# The massless little group E(2), helicity and gauge transformations

## Statement

**Conventions.** The metric is $\eta=\mathrm{diag}(1,-1,-1,-1)$. Greek indices run from 0 to 3, Latin indices from 1 to 3, and repeated indices are summed. The Levi-Civita symbols have $\epsilon_{123}=1$ and $\epsilon^{0123}=-1$. Transformations are active: a rotation through $\theta$ about axis $i$ is $\exp(-i\theta J_i)$, and a boost of rapidity $\zeta$ along it is $\exp(i\zeta K_i)$. On four-vectors the nonzero elements of these dimensionless generators are

$$(J_i)^j{}_l=-i\epsilon_{ijl},\qquad (K_i)^0{}_j=(K_i)^j{}_0=-i\delta_{ij}. \tag{1}$$

Matrix multiplication gives

$$[J_i,J_j]=i\epsilon_{ijl}J_l,\quad [J_i,K_j]=i\epsilon_{ijl}K_l,\quad [K_i,K_j]=-i\epsilon_{ijl}J_l. \tag{2}$$

The same letters denote the Hermitian generators acting on states. The reference momentum is $k=\kappa n$, with $\kappa>0$ and $n=(1,0,0,1)$. The transverse unit vectors are $\hat x=(0,1,0,0)$ and $\hat y=(0,0,1,0)$. The **little group** is the group of proper orthochronous Lorentz transformations that leave $k$ fixed.

**Premises.**

1. The one-particle states carry a continuous, irreducible, unitary representation $U$ of the translations together with $SL(2,\mathbb C)$, the double cover of the proper orthochronous Lorentz group.
2. The four-momentum obeys $p\cdot p=0$ and $p^0>0$.
3. The number of independent states at a fixed momentum is finite.

**Results.**

**I.** The little group is generated by $J_3$, $A=J_2+K_1$ and $B=-J_1+K_2$, with

$$[J_3,A]=iB,\qquad [J_3,B]=-iA,\qquad [A,B]=0. \tag{3}$$

Each element has the form $S(a,b)R(\theta)$, where $S(a,b)=\exp(iaA+ibB)$ and $R(\theta)=\exp(-i\theta J_3)$. The group is isomorphic to E(2), the group of translations and rotations of a plane.

**II.** On states of momentum $k$, $A=B=0$ and $J_3=\lambda$, where $2\lambda$ is an integer. The **helicity** $\lambda$ is invariant under proper orthochronous Lorentz transformations, and the Pauli–Lubanski vector is proportional to the momentum operator:

$$W^\mu=\hbar\lambda P^\mu. \tag{4}$$

**III.** The polarisation vectors $\varepsilon_\pm=(\hat x\pm i\hat y)/\sqrt2$ for helicity $\pm1$ transform as

$$S(a,b)R(\theta)\,\varepsilon_\pm=e^{\mp i\theta}\left(\varepsilon_\pm+C_\pm k\right),\qquad C_\pm=\frac{a\pm ib}{\sqrt2\,\kappa}. \tag{5}$$

The term along $k$ is a gauge transformation. For an amplitude formed by contracting the polarisation with a four-vector, Lorentz invariance is equivalent to invariance under this gauge transformation.

## Proof of I: the stabiliser of a null vector

### Generators

By (1), a general infinitesimal transformation changes $n$ by

$$(-i\theta_jJ_j+i\zeta_jK_j)\,n=(\zeta_3,\ \zeta_1+\theta_2,\ \zeta_2-\theta_1,\ \zeta_3).$$

The change vanishes when $\zeta_3=0$, $\theta_2=-\zeta_1$ and $\theta_1=\zeta_2$. Three parameters remain free. Writing $\zeta_1=a$, $\zeta_2=b$ and $\theta_3=\theta$ turns the generator into $iaA+ibB-i\theta J_3$. From (2),

$$[J_3,A]=-iJ_1+iK_2=iB,\qquad [J_3,B]=-iJ_2-iK_1=-iA,$$

$$[A,B]=-[J_2,J_1]+[K_1,K_2]=iJ_3-iJ_3=0,$$

where $[J_2,K_2]=[K_1,J_1]=0$ has been used. This is (3).

### Finite transformations

The matrix $X=iaA+ibB$ is

$$X=\begin{pmatrix}0&a&b&0\\a&0&0&-a\\b&0&0&-b\\0&a&b&0\end{pmatrix}.$$

It satisfies $X^3=0$, so the exponential series ends at $1+X+X^2/2$. With $u=(a^2+b^2)/2$,

$$S(a,b)=\begin{pmatrix}1+u&a&b&-u\\a&1&0&-a\\b&0&1&-b\\u&a&b&1-u\end{pmatrix}.$$

Its action on the three vectors $n$, $\hat x$ and $\hat y$ is

$$Sn=n,\qquad S\hat x=\hat x+an,\qquad S\hat y=\hat y+bn. \tag{6}$$

Since $A$ and $B$ commute, $S(a,b)S(a',b')=S(a+a',b+b')$. Integrating the first two relations of (3) gives $RAR^{-1}=A\cos\theta+B\sin\theta$ and $RBR^{-1}=B\cos\theta-A\sin\theta$. Hence

$$R(\theta)S(a,b)R(\theta)^{-1}=S(a\cos\theta-b\sin\theta,\ a\sin\theta+b\cos\theta).$$

The pairs $(a,b)$ therefore add like translations of a plane and are turned by $R(\theta)$ like vectors in it. This is the multiplication law of E(2).

### Completeness

Let $g$ be any element of the little group. A vector $v$ orthogonal to $n$ has $v^0=v^3$, so that

$$v=v^1\hat x+v^2\hat y+v^0n,\qquad v\cdot v=-(v^1)^2-(v^2)^2.$$

Because $g$ fixes $n$ and preserves scalar products, it maps such vectors into one another and acts on $(v^1,v^2)$ by an orthogonal matrix $O$:

$$g\hat x=O\hat x+c_1n,\qquad g\hat y=O\hat y+c_2n.$$

By (6), $S$ adds $(av^1+bv^2)n$ to a transverse vector. As $O\hat x$ and $O\hat y$ are linearly independent, a unique pair $(a,b)$ reproduces $c_1$ and $c_2$. Then $S^{-1}g$ acts as $O$ on the transverse plane and maps the orthogonal $(0,3)$ plane onto itself.

In that plane it fixes $n$. It therefore also fixes $\bar n=(1,0,0,-1)$, the unique null vector there with $n\cdot\bar n=2$. Thus $\det O=\det g=1$, so $O$ is a rotation and $g=S(a,b)R(\theta)$.

## Proof of II: helicity

### The translations act trivially

Momentum transforms as $U(\Lambda)^{-1}P^\mu U(\Lambda)=\Lambda^\mu{}_\nu P^\nu$, so the little group maps the space $V_k$ of states with momentum $k$ into itself. By Wigner's theorem on induced representations, premise 1 makes the action of its double cover on $V_k$ unitary and irreducible.

By premise 3, traces on $V_k$ exist and are cyclic. Inserting $A=i[J_3,B]$ and $B=-i[J_3,A]$ from (3) gives

$$\mathrm{Tr}\,A^2=i\,\mathrm{Tr}\big(J_3[B,A]\big)=0,\qquad \mathrm{Tr}\,B^2=-i\,\mathrm{Tr}\big(J_3[A,B]\big)=0.$$

The trace of the square of a Hermitian operator is the sum of its squared real eigenvalues. Hence $A=B=0$ on $V_k$.

Each eigenvector of $J_3$ now spans an invariant subspace. Irreducibility makes $V_k$ one-dimensional, with $J_3|k,\lambda\rangle=\lambda|k,\lambda\rangle$ and

$$U\big(S(a,b)R(\theta)\big)|k,\lambda\rangle=e^{-i\lambda\theta}|k,\lambda\rangle. \tag{7}$$

### Quantisation

In $SL(2,\mathbb C)$ the rotation $R(\theta)$ is the matrix $\mathrm{diag}(e^{-i\theta/2},e^{i\theta/2})$, which equals the identity at $\theta=4\pi$. Equation (7) then requires $e^{-4\pi i\lambda}=1$, so $2\lambda$ is an integer.

### Arbitrary momentum

Let $p$ obey premise 2 and have polar angle $\psi$ and azimuth $\varphi$, with $\varphi=0$ on the 3-axis. The standard transformation

$$L(p)=e^{-i\varphi J_3}\,e^{-i\psi J_2}\,e^{i\xi K_3},\qquad \xi=\ln(p^0/\kappa),$$

first rescales $k$ to the required energy and then turns it to the required direction, so $L(p)k=p$. Define $|p,\lambda\rangle=U(L(p))|k,\lambda\rangle$.

For any proper orthochronous $\Lambda$, the product $L(\Lambda p)^{-1}\Lambda L(p)$ takes $k$ to $p$, then to $\Lambda p$, then back to $k$. By result I,

$$\Lambda L(p)=L(\Lambda p)\,S(a,b)R(\theta), \tag{8}$$

with $a$, $b$ and $\theta$ depending on $\Lambda$ and $p$. For half-integer $\lambda$ the factors are taken in $SL(2,\mathbb C)$ and $\theta$ is defined modulo $4\pi$. Applying (8) to $|k,\lambda\rangle$ and using (7) gives

$$U(\Lambda)|p,\lambda\rangle=e^{-i\lambda\theta}|\Lambda p,\lambda\rangle. \tag{9}$$

The state acquires a phase, and $\lambda$ is unchanged.

### The Pauli–Lubanski vector

Set $M^{ij}=\hbar\epsilon_{ijl}J_l$ and $M^{i0}=-M^{0i}=\hbar K_i$. In this notation (1) reads $(M^{\mu\nu})^\rho{}_\sigma=i\hbar(\eta^{\mu\rho}\delta^\nu_\sigma-\eta^{\nu\rho}\delta^\mu_\sigma)$, so $M^{\mu\nu}$ is an antisymmetric tensor. Therefore

$$W^\mu=\tfrac12\epsilon^{\mu\nu\rho\sigma}M_{\nu\rho}P_\sigma$$

is a four-vector under proper transformations. Its components are

$$W^0=\hbar\,\mathbf J\cdot\mathbf P,\qquad \mathbf W=\hbar\,(\mathbf JP^0-\mathbf K\times\mathbf P).$$

On $|k,\lambda\rangle$ the momentum operator acts first and is replaced by $k$. This leaves

$$W^\mu|k,\lambda\rangle=\hbar\kappa\,(J_3,\,-B,\,A,\,J_3)^\mu|k,\lambda\rangle=\hbar\lambda k^\mu|k,\lambda\rangle.$$

For any other momentum, with $L=L(p)$,

$$W^\mu|p,\lambda\rangle=U(L)\,L^\mu{}_\nu W^\nu|k,\lambda\rangle=\hbar\lambda p^\mu|p,\lambda\rangle.$$

These states span the representation, which proves (4). Since $p^0=|\mathbf p|$, the time component identifies $\hbar\lambda$ as the angular momentum along the direction of motion.

## Proof of III: gauge transformations

### Polarisation vectors

The rotation acts as $R\hat x=\hat x\cos\theta+\hat y\sin\theta$ and $R\hat y=\hat y\cos\theta-\hat x\sin\theta$, so $R\varepsilon_\pm=e^{\mp i\theta}\varepsilon_\pm$. By (6),

$$S\varepsilon_\pm=\varepsilon_\pm+\frac{a\pm ib}{\sqrt2}\,n.$$

Combining the two and putting $n=k/\kappa$ proves (5).

The extra term cannot be removed by another choice of vector. On four-vectors $J_3$ has eigenvalues $1,-1,0,0$, so the rotation phase fixes $\varepsilon_\pm$ up to a factor. No nonzero four-vector therefore obeys the law (7) with $\lambda=\pm1$.

For general momentum define $\varepsilon_\pm(p)=L(p)\varepsilon_\pm$. This vector has no time component and is orthogonal to $p$. Equations (5) and (8) give

$$\Lambda\varepsilon_\pm(p)=e^{\mp i\theta}\left[\varepsilon_\pm(\Lambda p)+C_\pm\,\Lambda p\right]. \tag{10}$$

### Potentials and fields

For a plane-wave potential $\mathcal A^\mu=\varepsilon^\mu e^{-ip\cdot x/\hbar}$, the shift $\varepsilon\to\varepsilon+Cp$ is

$$\mathcal A^\mu\to\mathcal A^\mu+\partial^\mu\chi,\qquad \chi=i\hbar C\,e^{-ip\cdot x/\hbar},$$

which is a gauge transformation. The field tensor $\partial^\mu\mathcal A^\nu-\partial^\nu\mathcal A^\mu$ is proportional to $p^\mu\varepsilon^\nu-p^\nu\varepsilon^\mu$, from which the shift cancels. It therefore transforms with the same phase as the state in (9).

### Amplitudes

Let the amplitude for absorbing a photon be $t_\pm=\varepsilon_\pm(p)\cdot N$. Here $N$ is independent of the polarisation and becomes $\Lambda N$ when the whole process is transformed by $\Lambda$. Solving (10) for $\varepsilon_\pm(\Lambda p)$ gives the transformed amplitude

$$t'_\pm=\varepsilon_\pm(\Lambda p)\cdot\Lambda N=e^{\pm i\theta}t_\pm-C_\pm\,p\cdot N.$$

Lorentz invariance means that the transition operator commutes with $U(\Lambda)$, and by (9) this demands $t'_\pm=e^{\pm i\theta}t_\pm$. The choice $\Lambda=L(p)S(a,b)L(p)^{-1}$ with $(a,b)\neq(0,0)$ has $C_\pm\neq0$. The two expressions thus agree for all $\Lambda$ if and only if

$$p\cdot N=0.$$

This Ward identity is the condition that $t_\pm$ be unchanged under $\varepsilon\to\varepsilon+Cp$. For emission the argument holds with complex-conjugate polarisations and phases.

## Illustration: the photon pair from parapositronium

Model parapositronium as a spin-zero particle with an assumed mass of 2 $m_e$, the binding energy being set to zero. Let it decay at rest into two photons along the 3-axis. Conservation of four-momentum gives

$$p_j=\kappa(1,0,0,s_j),\qquad s_1=1,\quad s_2=-1,$$

with photon energy $c\kappa=m_ec^2$, which is 511 keV. By (4) the total angular momentum along the axis is $\hbar(\lambda_1-\lambda_2)$. It must vanish, so $\lambda_1=\lambda_2$, and by (9) the helicities are equal in every frame.

Now boost the source along axis 1 to the speed $\beta c$, with $\beta$ = 0.6 and $\gamma=(1-\beta^2)^{-1/2}$ = 1.25. The momenta become

$$p'_j=\kappa(\gamma,\ \gamma\beta,\ 0,\ s_j).$$

Each photon has energy 639 keV. The polar angles are $\psi$ and $\pi-\psi$, with $\sin\psi=\beta$, so the opening angle $\pi-2\psi$ is 106.3°.

The boost and the standard transformations leave $\hat y$ fixed, while $L(p_j)\hat x=s_j\hat x$ and $L(p'_j)\hat x=(0,s_j/\gamma,0,-\beta)$. Using $1/\gamma+\gamma\beta^2=\gamma$, and with no sum over $j$,

$$\Lambda L(p_j)\hat x=s_j(\gamma\beta,\gamma,0,0)=L(p'_j)\hat x+\frac{s_j\beta}{\kappa}\,p'_j.$$

Comparison with (6) and (8) gives $\theta=0$, $b=0$ and $a=s_j\beta$. The little-group element is a pure translation, with gauge coefficient $C_\pm=s_j\beta/(\sqrt2\kappa)$ of magnitude 8.30 × 10⁻⁴ $c$/keV. The boosted polarisation $\Lambda\varepsilon_\pm(p_j)$ has a time component of magnitude $\gamma\beta/\sqrt2$ = 0.530, which the subtraction of $C_\pm p'_j$ removes.

Write $f_j=\varepsilon_{\lambda_j}(p_j)^*$ for the emitted photons and compare two candidate amplitudes,

$$T=\frac{\epsilon_{\mu\nu\rho\sigma}\,p_1^\mu p_2^\nu f_1^\rho f_2^\sigma}{p_1\cdot p_2},\qquad D=f_1\cdot f_2.$$

At rest $f_j=(0,s_j,-i\lambda_j,0)/\sqrt2$ and $p_1\cdot p_2=2\kappa^2$. The numerator of $T$ is a determinant that factorises into a $(0,3)$ block equal to $-2\kappa^2$ and a transverse block equal to $-i(\lambda_1+\lambda_2)/2$. The scalar product is $D=(1+\lambda_1\lambda_2)/2$.

For the moving source, (10) gives $f'_j=\Lambda f_j-s_j\beta p'_j/(\sqrt2\kappa)$. The gauge terms drop out of $T$ by antisymmetry. In $D$ the cross terms vanish because $f_1\cdot p_2=f_2\cdot p_1=0$, but the product of the two gauge terms contributes $-\beta^2$. Hence

$$T'=\frac i2(\lambda_1+\lambda_2),\qquad D'=\frac{1+\lambda_1\lambda_2}{2}-\beta^2.$$

| Amplitude | Helicities | Source at rest | Source moving |
|---|---|---|---|
| modulus of $T$ | equal | 1 | 1 |
| modulus of $T$ | opposite | 0 | 0 |
| $D$ | equal | 1 | 0.640 |
| $D$ | opposite | 0 | −0.360 |

The gauge-invariant amplitude $T$ gives equal helicities in both frames. The amplitude $D$ would produce opposite helicities from the moving source, with a weight $\beta^4/(1-\beta^2)^2$ = 0.316 relative to equal helicities, although it produces none at rest. This contradicts (9), so $D$ cannot be the decay amplitude, even though it is a scalar product of two polarisation vectors.

The product of the two gauge terms, which adds $-\beta^2$ to $D'$, separates the two candidates as soon as the source moves. The plot shows $|T'|$ and $D'$ against $\beta$ for a boost along axis 1, with the tabulated case $\beta$ = 0.6 marked. They coincide at rest, but $|T'|$ stays at 1 for equal and 0 for opposite helicities, whereas $D'$ falls towards 0 and $-1$ respectively, so that as $\beta\to1$ it would produce only the forbidden opposite helicities.

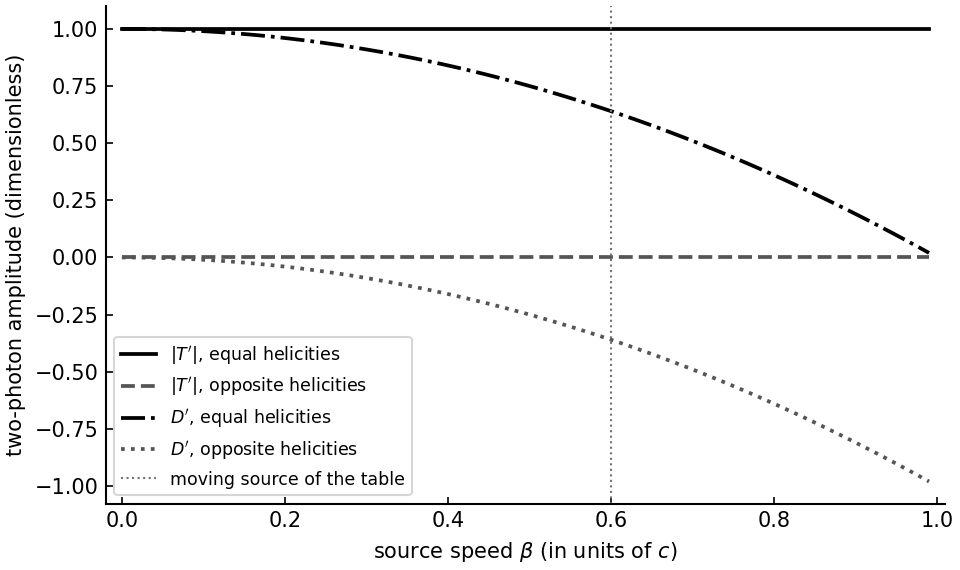

